# Appendix: Photo-assisted capacitance spectroscopy of deep interface states

## A.1 Conventions and statement of the result

A laterally uniform capacitor consists of a metal gate, an insulating HfO₂ layer of thickness $t_d$ and permittivity $\varepsilon_d$, and n-type GaN of permittivity $\varepsilon_s$ and ionised donor density $N_D$. The coordinate $z$ points from the gate into the GaN, with $z=0$ at the interface, and the gate voltage $V$ is measured against the GaN bulk. Charges, currents and capacitances are per unit area, $C_d=\varepsilon_d/t_d$, and $q>0$ is the elementary charge. The band bending $\phi$ is positive in depletion, so the interface lies at potential $-\phi$ relative to the bulk.

An interface level of energy $E$ is labelled by its depth $u=E_c-E$ below the conduction-band edge at the interface. The number of levels per unit area and energy is the continuous function $D(u)\equiv D_{it}(E_c-u)$, and their electron occupation is $f(u)$. Emptying a level adds the charge $+q$, whether the level is donor-like or acceptor-like.

The measurement starts with a pulse into accumulation, which is taken to fill all levels. The gate is then biased into depletion, and the sample is exposed for a time $t$ to monochromatic light of photon energy $h\nu$ and photon flux $\Phi$ at the interface. The gate voltage $V_{\rm light}$ at which the small-signal capacitance has a chosen value $C_r$ is recorded. A run with the same timing and no light gives $V_{\rm dark}$. The sequence is repeated, filling pulse included, for each photon energy. With $\Delta V=V_{\rm light}-V_{\rm dark}$, the result to be derived is

$$
D_{it}(E_c-h\nu)=\frac{C_d}{q}\left|\frac{d\,\Delta V}{d(h\nu)}\right|,\qquad u_d<h\nu<\frac{E_g}{2}, \tag{A1}
$$

where $E_g$ is the GaN band gap and $u_d$ is the thermal demarcation depth defined next.

Take non-degenerate electrons, an effective conduction-band density of states $N_c$, a capture coefficient $c_n$ common to all levels and a degeneracy factor of one. The capture rate of an empty level and, by detailed balance, the thermal emission rate of a filled level are

$$
r_c=c_nN_D\,e^{-q\phi/k_BT},\qquad e_{\rm th}(u)=c_nN_c\,e^{-u/k_BT}. \tag{A2}
$$

The condition $e_{\rm th}t=1$ defines

$$
u_d=k_BT\ln(c_nN_ct). \tag{A3}
$$

Levels shallower than $u_d$ lose most of their electrons in the dark run as well, which sets the lower limit in (A1). Emptied levels stay empty if $r_ct\ll1$, so $C_r$ is chosen far enough into depletion to meet this condition.

The upper limit excludes optical refilling. Lifting a valence electron into an empty level requires $h\nu\ge E_g-u$. A level emptied by the light has $u\le h\nu$, and the two inequalities are incompatible when $h\nu<E_g/2$.

## A.2 First derivation: electrostatics of two frozen charge states

This route compares the final states of the two runs without following their evolution.

In the depletion approximation with uniform doping, Poisson's equation gives a field of magnitude $qN_D(W-z)/\varepsilon_s$ in a layer of width $W$. The semiconductor charge and the band bending are

$$
Q_s=qN_DW,\qquad \phi=\int_0^W\frac{qN_D(W-z)}{\varepsilon_s}\,dz=\frac{qN_DW^2}{2\varepsilon_s}. \tag{A4}
$$

The interface charge, counted from the completely filled state, is

$$
Q_{it}=q\int_0^{E_g}D(u)\,[1-f(u)]\,du. \tag{A5}
$$

By Gauss's law the gate charge that balances these two charges is $Q_g=-(Q_s+Q_{it})$, and it produces the drop $Q_g/C_d$ across the dielectric. The work-function difference, the charge of the filled interface, and any fixed dielectric or polarisation charge add a constant $V_0$ by superposition. Summing the potential drops gives

$$
V=V_0-\phi-\frac{Q_s(\phi)+Q_{it}}{C_d}. \tag{A6}
$$

The probe signal leaves $f$ unchanged. With $C_s=dQ_s/d\phi=\varepsilon_s/W$, its increments are $dQ_g=-C_s\,d\phi$ and $dV=-(1+C_s/C_d)\,d\phi$. The measured capacitance $C=dQ_g/dV$ therefore obeys

$$
\frac1C=\frac1{C_d}+\frac{W}{\varepsilon_s}. \tag{A7}
$$

Equal capacitance in the two runs thus means equal $W$, equal $\phi$ and equal $Q_s$. These terms cancel when (A6) for the dark run is subtracted from (A6) for the illuminated run, leaving

$$
\Delta V=-\frac{\Delta Q_{it}}{C_d}. \tag{A8}
$$

The shift does not depend on $C_r$. The depletion branch of the capacitance curve is displaced rigidly, and a threshold voltage defined by a fixed band bending on that branch moves by the same $\Delta V$. Eliminating $W$ from (A4), (A6) and (A7) gives

$$
\frac1{C^2}-\frac1{C_d^2}=\frac{2\,(V_{FB}-V)}{q\varepsilon_sN_D},\qquad V_{FB}=V_0-\frac{Q_{it}}{C_d}. \tag{A9}
$$

Hence $\Delta V$ is also the shift of the flat-band voltage $V_{FB}$ obtained by extrapolating this straight line from depletion to $C=C_d$.

The occupations are now taken to be sharp steps. After the dark run, levels with $u<u_d$ are empty and the rest are full. After the illuminated run with $h\nu>u_d$, levels with $u<h\nu$ are empty and the rest are full. The two states differ in the interval $u_d<u<h\nu$, so (A5) and (A8) give

$$
\Delta V(h\nu)=-\frac{q}{C_d}\int_{u_d}^{h\nu}D(u)\,du. \tag{A10}
$$

The lower limit does not depend on the photon energy. By the fundamental theorem of calculus,

$$
\frac{d\,\Delta V}{d(h\nu)}=-\frac{q}{C_d}\,D(h\nu). \tag{A11}
$$

The curve moves towards negative gate voltage as $h\nu$ rises, and the modulus of (A11) is (A1).

## A.3 Second derivation: emission kinetics and current continuity

This route follows the current during the exposure. It uses neither the voltage balance (A6) nor step occupations.

Let the gate voltage be regulated so that the capacitance equals $C_r$ throughout both runs. The dielectric and the depletion layer are two plate capacitors in series, so the regulation holds the depletion width constant. The donor charge is fixed, and the space charge of electrons in transit is set to zero. The field in the depletion layer and the voltage across it are then constant in time $\tau$.

By the Ampère–Maxwell law, the sum of conduction and displacement current has zero divergence, so in one dimension it is the same at every $z$. In the dielectric it is the displacement current $C_d\,dV/d\tau$, because every change of $V$ falls across that layer. In the depletion layer the displacement current vanishes. Electrons released at a rate $R(\tau)$ per unit area move towards positive $z$ and carry the current $-qR$. Equating the two currents gives

$$
C_d\,\frac{dV}{d\tau}=-qR(\tau). \tag{A12}
$$

Each level empties by thermal emission and by photoionisation with cross-section $\sigma$. Without capture, and with $f=1$ at $\tau=0$,

$$
\frac{\partial f}{\partial\tau}=-(e_{\rm th}+\Phi\sigma)f,\qquad f=e^{-(e_{\rm th}+\Phi\sigma)\tau}. \tag{A13}
$$

The release rate is $R=\int_0^{E_g}D\,(e_{\rm th}+\Phi\sigma)f\,du$. Inserting it in (A12) and integrating over the exposure gives

$$
V(t)-V(0)=-\frac{q}{C_d}\int_0^{E_g}D(u)\left[1-e^{-(e_{\rm th}+\Phi\sigma)t}\right]du. \tag{A14}
$$

The cross-section is modelled as a threshold law in the excess energy $x=h\nu-u$. It is $\sigma=\sigma_0(x/E_0)^p$ for $x>0$ and zero otherwise, with positive constants $\sigma_0$, $E_0$ and $p$ common to all levels. The dark run is (A14) with $\Phi=0$ and the same $V(0)$. Subtraction yields

$$
\Delta V=-\frac{q}{C_d}\int_0^{h\nu}D(u)\,S(u)\,P(h\nu-u)\,du, \tag{A15}
$$

with the dark survival probability $S$ and the optical emptying probability $P$ given by

$$
S(u)=\exp\!\left[-e^{-(u-u_d)/k_BT}\right],\qquad P(x)=1-e^{-(x/w)^p},\qquad w=E_0\,(\Phi t\sigma_0)^{-1/p}. \tag{A16}
$$

Define the apparent density $D_{\rm app}=-(C_d/q)\,d\Delta V/d(h\nu)$ and write $G=DS$. When (A15) is differentiated at constant flux, the boundary term vanishes because $P(0)=0$. Changing the variable from $u$ to $x$ then gives

$$
D_{\rm app}(h\nu)=\int_0^{h\nu}G(h\nu-x)\,K(x)\,dx,\qquad K(x)=\frac{dP}{dx}=\frac pw\left(\frac xw\right)^{p-1}e^{-(x/w)^p}. \tag{A17}
$$

The substitution $y=(x/w)^p$ turns $K\,dx$ into $e^{-y}dy$, so the non-negative kernel has the norm and mean

$$
\int_0^\infty K\,dx=1,\qquad \bar x=\int_0^\infty xK\,dx=w\,\Gamma\!\left(1+\frac1p\right). \tag{A18}
$$

The slope thus measures an average of $G$ over levels lying, in the mean, $\bar x$ shallower than $h\nu$. Suppose that $|dG/du|\le L$ for $0\le u\le h\nu$. Then $|G(h\nu-x)-G(h\nu)|\le Lx$, and the kernel has the weight $e^{-(h\nu/w)^p}$ beyond $x=h\nu$. Together these give

$$
\left|D_{\rm app}(h\nu)-G(h\nu)\right|\le L\bar x+G(h\nu)\,e^{-(h\nu/w)^p}. \tag{A19}
$$

As the flux increases at fixed $t$, the width $w$ and both terms on the right tend to zero. Hence $D_{\rm app}\to D(h\nu)S(h\nu)$. The inequality $1-e^{-a}\le a$ further gives

$$
0\le1-S(h\nu)\le e^{-(h\nu-u_d)/k_BT}. \tag{A20}
$$

For a saturating exposure and $h\nu-u_d\gg k_BT$, therefore, $D_{\rm app}=D(h\nu)$, which is (A1).

If the flux from the lamp and monochromator varies with photon energy, the identity $\Phi\,\partial P/\partial\Phi=xK/p$ adds to (A17) the term

$$
\frac1p\,\frac{d\ln\Phi}{d(h\nu)}\int_0^{h\nu}G(h\nu-x)\,xK(x)\,dx. \tag{A21}
$$

Its magnitude is at most $(\bar x/p)\,G_{\max}\,|d\ln\Phi/d(h\nu)|$, where $G_{\max}$ is the maximum of $G$. For a given spectral shape it too vanishes with $w$.

## A.4 Evaluation for a model capacitor

Take $T=$ 300 K and $z$ along the GaN $c$ axis. The compiled values for GaN are $E_g=$ 3.44 eV (Wing 2021) and $\varepsilon_s/\varepsilon_0=$ 10.4 (Ioffe Institute). The exposure has $t=$ 1000 s and a constant flux $\Phi=$ 10¹⁶ cm⁻² s⁻¹, and the reading is made at $\phi=$ 1.5 V. The following parameters are assumed, and the results that rest on them belong to the model:

- The dielectric has $\varepsilon_d/\varepsilon_0=$ 20 and $t_d=$ 20 nm.
- The semiconductor has $N_D=$ 10¹⁷ cm⁻³ and $N_c=$ 2 × 10¹⁸ cm⁻³.
- The levels have $c_n=$ 10⁻⁸ cm³/s, $\sigma_0=$ 10⁻¹⁶ cm², $E_0=$ 1 eV and $p=$ 1.5.
- The spectrum is $D=D_0+D_1\exp[-(u-u_1)^2/2s^2]$, with $D_0=$ 10¹² cm⁻² eV⁻¹, $D_1=$ 3 × 10¹² cm⁻² eV⁻¹, $u_1=$ 1.35 eV and $s=$ 0.12 eV.

These inputs give $C_d=$ 885 nF/cm², $W=$ 131 nm and $C_r=$ 65.0 nF/cm². The window of (A1) runs from $u_d=$ 0.792 eV to 1.72 eV. At the reading point $r_ct=$ 6.3 × 10⁻¹⁴, so the condition on capture is met. At $\phi=0$ an empty level would refill in $1/(c_nN_D)=$ 1.0 ns, so the flat-band shift has to be taken from the extrapolation (A9).

A level at the peak $u_1$ has a thermal emission time $1/e_{\rm th}=$ 2.4 × 10¹² s, far longer than the run. Light of 1.50 eV empties the same level with the time constant $1/(\Phi\sigma)=$ 17 s. By (A3), a tenfold longer wait in the dark deepens $u_d$ by 59.5 meV. The light thus reaches levels whose thermal emission is too slow to observe.

The kernel has $w=$ 10 meV and $\bar x=$ 9.03 meV. The table lists the shift (A15), the model density $D(h\nu)$, which the first route returns, and the apparent density (A17).

| $h\nu$ (eV) | $\Delta V$ (mV) | $D$ (cm⁻² eV⁻¹) | $D_{\rm app}$ (cm⁻² eV⁻¹) | $D_{\rm app}/D-1$ (%) |
|---|---|---|---|---|
| 1.05 | −43.2 | 1.13 × 10¹² | 1.11 × 10¹² | -2.0 |
| 1.20 | −84.7 | 2.37 × 10¹² | 2.25 × 10¹² | -5.3 |
| 1.35 | −173 | 4.00 × 10¹² | 3.99 × 10¹² | -0.3 |
| 1.50 | −267 | 2.37 × 10¹² | 2.51 × 10¹² | 5.6 |
| 1.65 | −313 | 1.13 × 10¹² | 1.16 × 10¹² | 2.5 |

Because the kernel samples levels shallower than $h\nu$, the apparent density is too low on the rising flank and too high on the falling flank. An eightfold flux divides $w$ by four and reduces the deviation at 1.50 eV to 1.4 %.

The average (A17) over the kernel turns the model density $D$ into the apparent density, and both are plotted against photon energy for $t=$ 1000 s, at the flux $\Phi=$ 10¹⁶ cm⁻² s⁻¹ ($w=$ 10 meV) and at one eighth of it ($w=$ 40 meV). At the full flux $D_{\rm app}$ follows $D$ closely over most of the window from $u_d$ to $E_g/2$, while the weaker light displaces the peak further towards higher energy and lowers it slightly. Near $u_d$ both apparent curves fall towards zero, because shallower levels empty in the dark run as well.

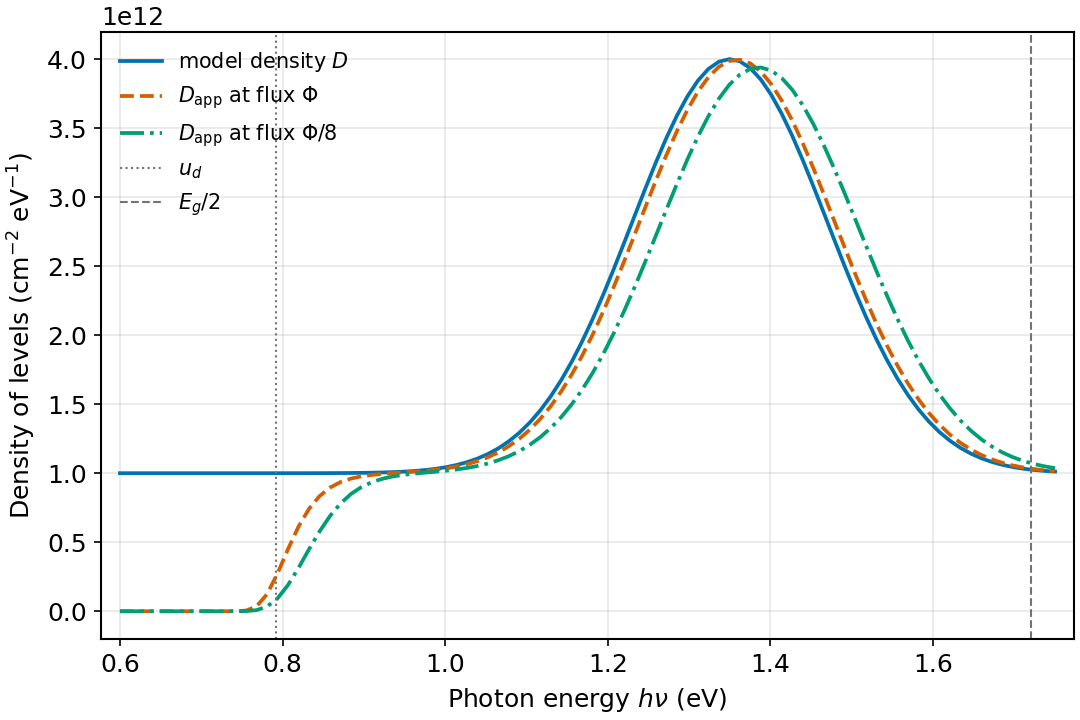

## A.5 What each route assumes

**Both routes** rest on these premises:

- The structure is one-dimensional, the dielectric is linear and carries no conduction current, and the depletion approximation holds.
- All charge that responds to the light lies in the interface plane. Charges in the dielectric and in the GaN bulk are the same in both runs.
- Each level exchanges one electron, starts filled, and does not follow the probe signal.
- The light has a single photon energy, and the optical threshold of a level equals its thermal depth $u$, so there is no lattice relaxation.
- Released electrons leave the interface without recapture, and $r_ct\ll1$.
- There are no holes and no exchange with the valence band. The limit $h\nu<E_g/2$ forbids optical refilling of the levels that the light has emptied.

**The electrostatic route** assumes in addition that both final occupations are sharp steps, so that the light empties every level with $u<h\nu$ and no deeper one. It needs no cross-section, no value of the flux and no regulation of the bias during the exposure, because (A6) depends on the final charge and not on its history. Uniform doping enters through (A4) and gives the straight line (A9). This route establishes the rigid displacement of the depletion branch, and with it the equality of the threshold and extrapolated flat-band shifts.

**The kinetic route** assumes in addition constant capacitance during the exposure, no space charge from electrons in transit, first-order emission at constant rates, a common threshold law for the cross-section, and a bounded slope of $G$. It needs neither uniform doping nor step occupations. It obtains complete emptying as the limit $w\to0$, and it bounds the errors due to finite exposure, thermal emission and a varying lamp flux through (A19), (A20) and (A21). When $S$ is replaced by a step at $u_d$ and $P$ by a step at $x=0$, its shift (A15) reduces to the shift (A10) of the electrostatic route.